# How deep does charge pumping look into the oxide?

**Student:** You say that lowering the pumping frequency scans a depth profile of near-interface traps. What exactly is the claim?

**Lecturer:** The interface is at $x=0$ and the oxide at $x>0$. The gate, of area $A$, alternates between an electron phase and a hole phase, each lasting $t=1/(2f)$, with abrupt edges. $Q_{cp}$ is the magnitude of the charge pumped per cycle, and $q>0$ is the elementary charge. The traps fill an energy band of width $\Delta E$ with density $N_t(x)$ per volume and energy. With $\gamma$ Euler's constant, the claim is

$$\frac{dQ_{cp}}{d\ln(1/f)}=qA\lambda\,\Delta E\;N_t(x_m+\gamma\lambda),\qquad x_m=\lambda\ln(\sigma_0 v n t).$$

Here $\sigma_0$, $v$, $n$ and $\lambda$ are the capture cross-section at $x=0$, thermal velocity, density and tunnelling length of the slower carrier. The claim holds for $N_t$ linear in $x$ and $\sigma_0vnt\gg1$.

**Student:** Where does $\lambda$ come from?

**Lecturer:** In a rectangular barrier of height $\phi$ above the carrier's energy, the wavefunction falls as $e^{-\kappa x}$ with $\kappa=\sqrt{2m\phi}/\hbar$, where $m$ is the tunnelling mass. I take capture to be proportional to the probability density at the trap, which falls as $e^{-2\kappa x}$. Hence

$$\sigma(x)=\sigma_0e^{-x/\lambda},\qquad \lambda=\frac{1}{2\kappa}=\frac{\hbar}{2\sqrt{2m\phi}}.$$

The capture time is $\tau(x)=\tau_0e^{x/\lambda}$ with $\tau_0=1/(\sigma_0vn)$, and $x_m$ is the depth where $\tau=t$.

## First route: rate equations

**Student:** A pumped trap needs both carriers. Why does one of them set the depth?

**Lecturer:** Leave out emission. Let $a$ be the probability that an empty trap stays empty through the electron phase, and $b$ the probability that a filled one stays filled through the hole phase. In the periodic state, the occupations $F_1$ after the electron phase and $F_2$ after the hole phase obey

$$F_1=1-(1-F_2)a,\qquad F_2=bF_1.$$

Substitution gives $F_1=(1-a)/(1-ab)$. The number of electrons passed per trap and cycle is

$$g=F_1-F_2=\frac{(1-a)(1-b)}{1-ab}.$$

Suppose holes are slower. As $a\to0$, $g\to1-b$. The formula is symmetric, so slower electrons would give $1-a$. Either way, the slower carrier leaves

$$g=1-e^{-u},\qquad u=\frac{t}{\tau(x)}=Ue^{-x/\lambda},\qquad U=\frac{t}{\tau_0}.$$

**Student:** That is a smooth function of depth. You can't just cut it off at $x_m$.

**Lecturer:** I don't. I add up all depths:

$$Q_{cp}=qA\,\Delta E\int_0^\infty N_t(x)\left(1-e^{-u}\right)dx.$$

At fixed duty cycle $d\ln(1/f)=d\ln t$, and $\partial u/\partial\ln t=u$. Therefore

$$\frac{dQ_{cp}}{d\ln(1/f)}=qA\,\Delta E\int_0^\infty N_t(x)\,u\,e^{-u}\,dx.$$

Now change variable with $x=\lambda\ln(U/u)$ and $dx=-\lambda\,du/u$:

$$\frac{dQ_{cp}}{d\ln(1/f)}=qA\lambda\,\Delta E\int_0^U N_t\!\left(\lambda\ln\frac Uu\right)e^{-u}\,du.$$

Insert $N_t=N_0+Gx$. The constant part of the integral gives $N_0(1-e^{-U})$. For the sloping part, integrate by parts with $1-e^{-u}$ as the antiderivative of $e^{-u}$. The boundary terms vanish:

$$\int_0^U e^{-u}\ln\frac Uu\,du=\int_0^U\frac{1-e^{-u}}{u}\,du=\ln U+\gamma+E_1(U),$$

where $E_1(U)=\int_U^\infty e^{-u}du/u$. For $U\gg1$ the terms $e^{-U}$ and $E_1(U)$ drop out. What remains is $N_0+G\lambda(\ln U+\gamma)$. Since $x_m=\lambda\ln U$, this is $N_t(x_m+\gamma\lambda)$, as claimed.

**Student:** So reading the density at $x_m$ itself would be wrong?

**Lecturer:** For a uniform profile it makes no difference. For a sloping one it misplaces the density by $\gamma\lambda$.

## Second route: waiting times

**Student:** The shift came out of an integration by parts. Convince me without the rate equations.

**Lecturer:** Follow individual traps. In the slower carrier's phase, a trap at depth $x$ waits a random time $T=\tau(x)\,\xi$ before capture. The number $\xi$ has no unit and satisfies $P(\xi>s)=e^{-s}$. The faster carrier undoes every capture in the next phase, so the charge per cycle counts the captures in one slow phase.

**Student:** A trap that was missed in one cycle has already waited. Doesn't it have a head start?

**Lecturer:** No. The exponential distribution has no memory, so the remaining wait has the same distribution as a fresh one. Capture occurs within the phase if $T\le t$, which means

$$x\le X,\qquad X=x_m-\lambda\ln\xi.$$

Traps that share one value of $\xi$ therefore have a sharp front at $X$. Let $M(X)=\int_0^XN_t\,dx$ for $X>0$ and $M=0$ otherwise. Averaging over $\xi$ gives

$$Q_{cp}=qA\,\Delta E\,\langle M(X)\rangle.$$

Raise $\ln t$ by $\delta$. Every front advances by $\lambda\delta$, whatever its $\xi$. Hence

$$\frac{dQ_{cp}}{d\ln(1/f)}=qA\lambda\,\Delta E\,\langle N_t(X)\rangle,$$

with $N_t=0$ for $X<0$. Those fronts need $\xi>U$, which has probability $e^{-U}$. Extending the linear profile to them changes the average by $N_0e^{-U}-G\lambda E_1(U)$, which vanishes as $U\to\infty$.

For a linear profile, the average of the density is the density at the average depth. From $\langle\xi^z\rangle=\Gamma(1+z)$, differentiation at $z=0$ gives $\langle\ln\xi\rangle=\Gamma'(1)=-\gamma$. So $\langle X\rangle=x_m+\gamma\lambda$, and the claim follows again.

**Student:** Then the fronts are spread out. How blurred is the profile?

**Lecturer:** The variance of $\ln\xi$ is the second derivative of $\ln\Gamma(1+z)$ at $z=0$, which is $\pi^2/6$. The standard deviation of $X$ is therefore $\pi\lambda/\sqrt6$.

## A 4H-SiC/SiO₂ model

**Student:** Put numbers in. Which carrier is slower?

**Lecturer:** Take the compiled 4H-SiC band gap of 3.26 eV (Deguchi 2016, temperature not stated), an assumed oxide gap of 9 eV and an assumed electron barrier of 2.7 eV. The hole barrier is the remainder, 3.04 eV. With assumed tunnelling masses of 0.4 electron masses for electrons and 0.8 for holes, the lengths are $\lambda_e=$ 0.0939 nm and $\lambda_h=$ 0.0626 nm.

For both carriers I assume $\sigma_0=$ 10⁻¹⁵ cm², $v=$ 10⁷ cm/s and a density of 10¹⁸ cm⁻³ in their own phase. Then $\tau_0=$ 1.00 × 10⁻¹⁰ s for both. The ratio of hole to electron capture rates is $e^{-x(1/\lambda_h-1/\lambda_e)}$, which is below one at every $x>0$. Holes set the depth.

**Student:** But far enough into the oxide even the electrons fail to finish. Your $a\to0$ breaks down there.

**Lecturer:** So test it. Keep the full $g$ with both carriers, take $N_t\propto1+x/(10\lambda_h)$ and integrate numerically at 1000 Hz and 100 Hz. The charge difference agrees with the formula to better than one part in ten thousand.

**Student:** And how do I turn two readings into a density?

**Lecturer:** For a linear profile the slope is linear in $\ln t$. Its average between two frequencies is thus its value at their geometric mean:

$$N_t(x_m+\gamma\lambda_h)=\frac{Q_2-Q_1}{qA\lambda_h\,\Delta E\,\ln(f_1/f_2)},\qquad t=\frac{1}{2\sqrt{f_1f_2}}.$$

Take made-up readings of $Q_1=$ 1.62 × 10⁻¹¹ C at 1000 Hz and $Q_2=$ 1.85 × 10⁻¹¹ C at 100 Hz, a gate area of 10⁻⁴ cm² and an assumed trap band of 1 eV. The model gives:

| Quantity | Value |
|---|---|
| $x_m$ at the geometric mean frequency | 1.04 nm |
| depth assigned, $x_m+\gamma\lambda_h$ | 1.07 nm |
| standard deviation of the front | 0.0803 nm |
| advance per decade of frequency, $\lambda_h\ln10$ | 0.144 nm |
| $N_t$ | 9.96 × 10¹⁸ cm⁻³ eV⁻¹ |

**Student:** One decade of frequency buys me that little depth?

**Lecturer:** Yes. Depth grows with the logarithm of time, and $\lambda_h$ is the unit of the scale.

The curves for 1000 Hz and 100 Hz overlap, because a decade of frequency moves the front by less than two of its standard deviations. They show the weight $u\,e^{-u}/\lambda_h$ with which $N_t(x)$ enters the slope $dQ_{cp}/d\ln(1/f)$, at fixed $\lambda_h=$ 0.0626 nm and $\tau_0=$ 1.00 × 10⁻¹⁰ s. Each curve falls more slowly on its deeper side, so the mean depth $x_m+\gamma\lambda_h$, marked by a vertical line, lies beyond the peak at $x_m$.

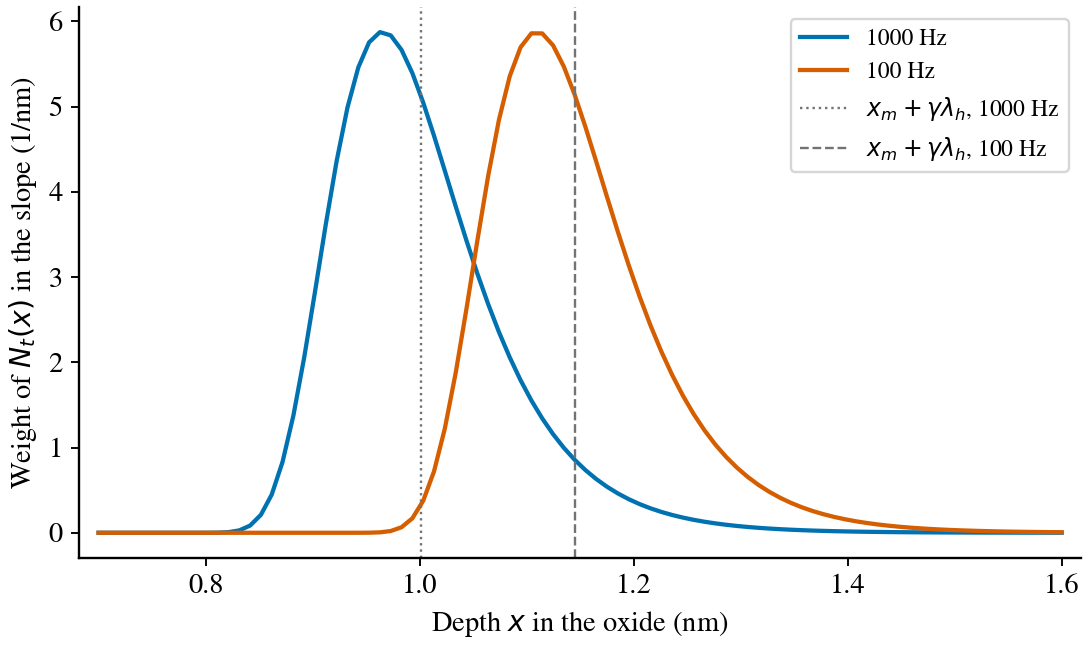

## What each route assumes

**Student:** Now tell me what I have to accept.

**Lecturer:** Both routes share these premises:

- The barrier is rectangular, with one $\phi$, $m$ and $\sigma_0$ for all traps in the band.
- The carrier density is constant during its phase, and the phases are equal with abrupt edges.
- Emission is left out, and $\Delta E$ depends on neither depth nor frequency.
- $N_t$ is linear in $x$, and $U\gg1$.

The first route adds first-order rate equations for the mean occupation, a periodic state, and $a\to0$ for the faster carrier at the depths that contribute.

The second route adds independent, memoryless waiting times and a complete reset of captured traps by the faster carrier. It identifies the measured charge with the average over many captures.

**Student:** So if the slower carrier changes, I change $\lambda$ too?

**Lecturer:** Yes, together with $\sigma_0$, $v$ and $n$. The length that multiplies $N_t$ and the length inside $x_m$ belong to the same carrier.